# Halved activation energy of etching in a deep hole

**Question.** Cl$_2$ enters a hot hole in germanium and etches its side wall. Each wall collision consumes the molecule with probability

$$s=s_0\,e^{-E/(k_BT)} .$$

I want the temperature dependence of the total uptake $J$, in molecules per second, when the reaction is fast enough to exhaust the gas before it reaches the bottom. I look for a small model that gives half of $E$, and then compare it with a hole of finite depth.

## Premises and conventions

- The hole is a straight cylinder of radius $r$ and depth $L$, with $x=0$ at the mouth. I freeze its shape and treat the gas as steady.
- Molecules collide with the wall and not with each other. Products therefore do not obstruct the incoming Cl$_2$. I also take them not to block wall sites.
- Unreacted molecules leave the wall diffusely. The long-tube Knudsen coefficient is then $D=\tfrac23 r\bar v$, with $\bar v=\sqrt{8k_BT/(\pi m)}$.
- The gas has the wall temperature $T$. The pressure $p$ in the mouth plane is held fixed, so the density there is $n_0=p/(k_BT)$.
- $s\ll1$, so the wall flux is $n\bar v/4$ and the density changes little over one radius.
- $s_0$, $E$, $r$ and $L$ do not depend on $T$. The floor of the hole is inert.

My apparent activation energy is the Arrhenius slope at fixed $p$:

$$E_{\rm app}=-k_B\frac{d\ln J}{d(1/T)}=k_BT^2\,\frac{d\ln J}{dT}.$$

For numbers I use a model hole with $r$ = 50 nm and $L$ = 25000 nm, a mouth pressure of 1 Pa, and a molecular mass of 70.9 amu. The kinetic parameters are assumed: $E$ = 0.6 eV and $s_0$ = 1. All numerical results below belong to this model; they are not measured properties of germanium.

## First attempt: one box

I start with a single well-mixed box. Gas reaches it through a link of conductance $g=\pi r^2D/L$, and the wall removes gas at the rate $Kn_1$, with $K=2\pi rL\,s\bar v/4$. The steady balance is

$$g(n_0-n_1)=Kn_1,\qquad J=n_0\frac{gK}{g+K}.$$

The ratio of the two coefficients is

$$\frac Kg=\frac{L^2 s\bar v}{2rD}=\frac{3sL^2}{4r^2}\equiv\varphi^2 .$$

This defines the Thiele modulus $\varphi=(L/r)\sqrt{3s}/2$. The mean speed has cancelled, because both the diffusion and the wall collisions are proportional to it. Temperature enters $\varphi$ through $s$ alone.

The box gives

$$J_{\rm box}=\frac{\pi r^2Dn_0}{L}\,\frac{\varphi^2}{1+\varphi^2},\qquad
\frac{\partial\ln J_{\rm box}}{\partial\ln s}=\frac1{1+\varphi^2}.$$

Since $Dn_0\propto\bar v/T\propto T^{-1/2}$ at fixed pressure, its apparent energy is $E/(1+\varphi^2)-k_BT/2$. The coefficient of $E$ passes through $\tfrac12$ at $\varphi=1$ and then falls towards zero. At 800 K, where $\varphi$ = 5.58, the box gives -0.0158 eV. The sign is negative: this box would take up less gas on heating.

A larger but fixed number of boxes does not cure the limit. Let the first link have conductance $c\,\pi r^2D/L$ with a fixed number $c$. The density behind it is not negative, so

$$\frac{JL}{\pi r^2Dn_0}\le c .$$

The scaled uptake is bounded, whereas a square-root law requires it to grow in proportion to $\varphi$. What the boxes lack is a reaction zone whose depth can keep shrinking as the reaction speeds up. I need to keep that depth as a variable.

## A small model that works: one mode

I make the hole semi-infinite and return to a continuous coordinate. In a slice of thickness $dx$, net diffusion supplies what the wall consumes:

$$\pi r^2D\,\frac{d^2n}{dx^2}\,dx=2\pi r\,dx\,\frac{s\bar v}{4}\,n .$$

Inserting $D=\tfrac23r\bar v$ gives

$$\frac{d^2n}{dx^2}=\kappa^2n,\qquad \kappa=\frac{\sqrt{3s}}{2r}.$$

The density must stay bounded far from the mouth. That leaves one mode,

$$n(x)=n_0e^{-\kappa x},\qquad \lambda=\frac1\kappa=\frac{2r}{\sqrt{3s}} .$$

The uptake is the diffusive flow through the mouth:

$$J_1=\pi r^2D\kappa n_0=\pi r^2n_0\bar v\sqrt{\frac s3}.$$

As a check on conservation, I add up the consumption along the wall:

$$\int_0^\infty2\pi r\,\frac{s\bar v}{4}\,n_0e^{-\kappa x}dx
=\frac{\pi r s\bar vn_0}{2\kappa}
=\pi r^2n_0\bar v\sqrt{\frac s3}.$$

The two agree. The integral also explains the square root. The uptake equals that of a wall strip of depth $\lambda$ exposed to the full mouth density. The rate per area rises as $s$, while the useful depth falls as $s^{-1/2}$. Their product rises as $s^{1/2}$.

At 800 K the reaction probability is 1.66 × 10⁻⁴, and the useful depth is 4480 nm. Compared with a flat reactive patch of area $\pi r^2$ in gas of density $n_0$, the hole consumes more by the factor

$$\frac{2\pi r\lambda}{\pi r^2}=\frac{2\lambda}{r}=\frac4{\sqrt{3s}},$$

which is 179 here.

## Temperature dependence

Now I put in all the temperature factors:

$$J_1=\pi r^2\,\frac{p}{k_BT}\sqrt{\frac{8k_BT}{\pi m}}\,
\sqrt{\frac{s_0}{3}}\;e^{-E/(2k_BT)}
\;\propto\;T^{-1/2}e^{-E/(2k_BT)} .$$

The logarithmic derivative is

$$\frac{d\ln J_1}{dT}=-\frac1{2T}+\frac{E}{2k_BT^2},$$

and therefore

$$\boxed{E_{\rm app}=\frac E2-\frac{k_BT}2}.$$

At 800 K this is 0.2655 eV.

The word "halved" needs some care. In the shallow limit the density is $n_0$ throughout, so $J=2\pi rL\,s\,n_0\bar v/4$ and

$$E_{\rm app}^{\rm shallow}=E-\frac{k_BT}{2},$$

or 0.5655 eV at the same temperature. The barrier $E$ is halved between the two limits; the thermal term is the same in both. For $E>k_BT$ the ratio of the two apparent energies is therefore below one half. Here it is 0.470.

The sign of the thermal term depends on whether pressure or density is held fixed at the mouth. If I hold the density $n_0$ fixed instead of the pressure, the prefactor is $\bar v\propto T^{1/2}$, and the deep-hole result becomes $E/2+k_BT/2$.

## Where along the wall is the energy halved?

The total has half the barrier, but I should not assign that value to each piece of wall. The local consumption per area is

$$R(x)=\frac{s\bar vn_0}{4}e^{-\kappa x}.$$

Because $\kappa\propto s^{1/2}$, its apparent energy at fixed $x$ and fixed $p$ is

$$E_{\rm loc}(x)=E\left(1-\frac{\kappa x}{2}\right)-\frac{k_BT}{2}.$$

At the mouth the full $E$ appears. Further down, heating also starves the wall, and the local energy reaches zero at

$$x_0=\lambda\left(2-\frac{k_BT}{E}\right).$$

At 800 K this depth is 8450 nm. Below it, a small increase in temperature slows the local etching.

A finite step shows the same competition. Going from 800 K to 900 K multiplies the rate at the mouth by 2.48. At a depth of 12000 nm in the semi-infinite hole, the factor is 0.469, which is a decrease.

The total follows from the local energies. Since $J=\int2\pi rR\,dx$, its logarithmic derivative is the mean of the local derivatives, weighted with $R$. With $u=\kappa x$,

$$E_{\rm app}=\int_0^\infty e^{-u}\left[E\left(1-\frac u2\right)-\frac{k_BT}{2}\right]du
=\frac E2-\frac{k_BT}{2}.$$

So one half is a rate-weighted mean over the reaction zone.

## Comparison with a hole of finite depth

With an inert floor, $dn/dx=0$ at $x=L$. A second mode then appears, growing towards the floor:

$$n(x)=n_0\frac{\cosh[\kappa(L-x)]}{\cosh\varphi}
=\frac{n_0}{1+e^{-2\varphi}}\left(e^{-\kappa x}+e^{-2\varphi}e^{\kappa x}\right),
\qquad \varphi=\kappa L .$$

The flow through the mouth is

$$J_L=J_1\tanh\varphi .$$

To get the energy I differentiate with respect to $\ln s$ first. Since $J_L\propto n_0\bar v\sqrt s\tanh\varphi$ and $\varphi\propto\sqrt s$,

$$\left.\frac{\partial\ln J_L}{\partial\ln s}\right|_{n_0\bar v}
=\frac12\left(1+\frac{2\varphi}{\sinh2\varphi}\right).$$

With $d\ln s/dT=E/(k_BT^2)$, the general statement is

$$E_{\rm app}=\frac E2\left(1+\frac{2\varphi}{\sinh2\varphi}\right)-\frac{k_BT}{2}.$$

The bracket tends to 2 for $\varphi\to0$ and to 1 for $\varphi\to\infty$. These are the shallow result and the one-mode result. The difference between the finite hole and the one-mode model is

$$\Delta E_{\rm app}=\frac{E\varphi}{\sinh2\varphi}>0,$$

so the deep-hole value is approached from above.

How does the apparent energy pass from the shallow to the deep-hole value as the model hole is heated? The plot shows $E_{\rm app}$ against $T$ at fixed mouth pressure, with $r$ = 50 nm, $L$ = 25000 nm, $E$ = 0.6 eV and $s_0$ = 1. The finite hole leaves the shallow limit and settles onto the one-mode curve from above, whereas the single box keeps falling and becomes negative.

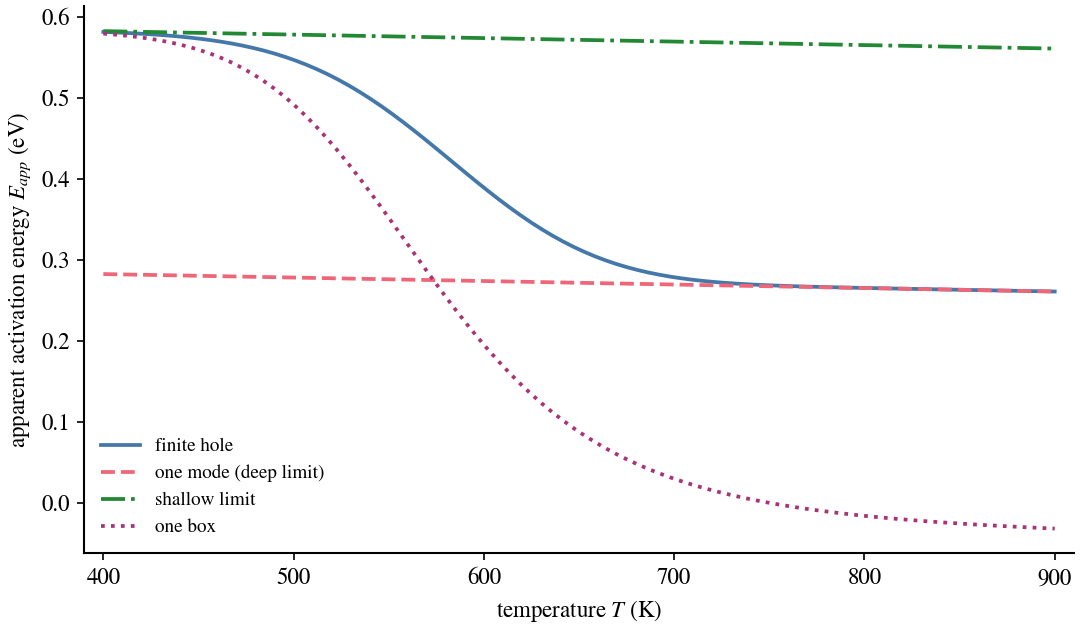

For the model hole I get the following.

| $T$ (K) | $s$ | $\varphi$ | $J_1$ (1/s) | $J_L$ (1/s) | one mode, $E_{\rm app}$ (eV) | finite hole, $E_{\rm app}$ (eV) |
|---:|---:|---:|---:|---:|---:|---:|
| 700 | 4.79 × 10⁻⁵ | 3.00 | 1.484 × 10⁶ | 1.477 × 10⁶ | 0.2698 | 0.2788 |
| 800 | 1.66 × 10⁻⁴ | 5.58 | 2.586 × 10⁶ | 2.585 × 10⁶ | 0.2655 | 0.2656 |
| 900 | 4.37 × 10⁻⁴ | 9.05 | 3.953 × 10⁶ | 3.953 × 10⁶ | 0.2612 | 0.2612 |

The premise of a slow density change can be checked in the same model. The relative drop per radius is governed by $\kappa r=\sqrt{3s}/2$, which rises with temperature. At the hottest entry it is 0.0181, below $1/50$. At this entry $\varphi$ = 9.05, so the hole is deep compared with $\lambda$, while $\lambda$ is still long compared with $r$. Both conditions enter the result:

$$r\ll\lambda\ll L .$$

## Reading the barrier back from uptake data

For the one-mode model, the quantity to plot is $\ln(J\sqrt T)$ against $1/T$. The prefactor has then been removed, and the slope is $-E/(2k_B)$ over any interval, without a choice of mean temperature.

I apply this to the two outer rows of the table. The one-mode uptakes return 0.3000 eV for $E/2$. The finite-hole uptakes return 0.3014 eV. The second value is larger because $\tanh\varphi$ also rises between the two temperatures.

From a local slope of $\ln J$ at fixed mouth pressure, the deep-hole inversion is

$$E=2E_{\rm app}+k_BT .$$

If I mistook the deep hole for a shallow one, I would use $E=E_{\rm app}+k_BT/2$ and obtain $E/2$. The error is a factor of two in the barrier, and it comes from the shrinking reaction depth, with no change in the surface chemistry.

**Conclusion for my notes.** One decaying mode is enough. It gives $J\propto T^{-1/2}e^{-E/(2k_BT)}$ at fixed mouth pressure, and hence $E_{\rm app}=E/2-k_BT/2$. The finite hole adds one returning mode, whose contribution to the apparent energy is $E\varphi/\sinh2\varphi$ and vanishes as $\varphi\to\infty$.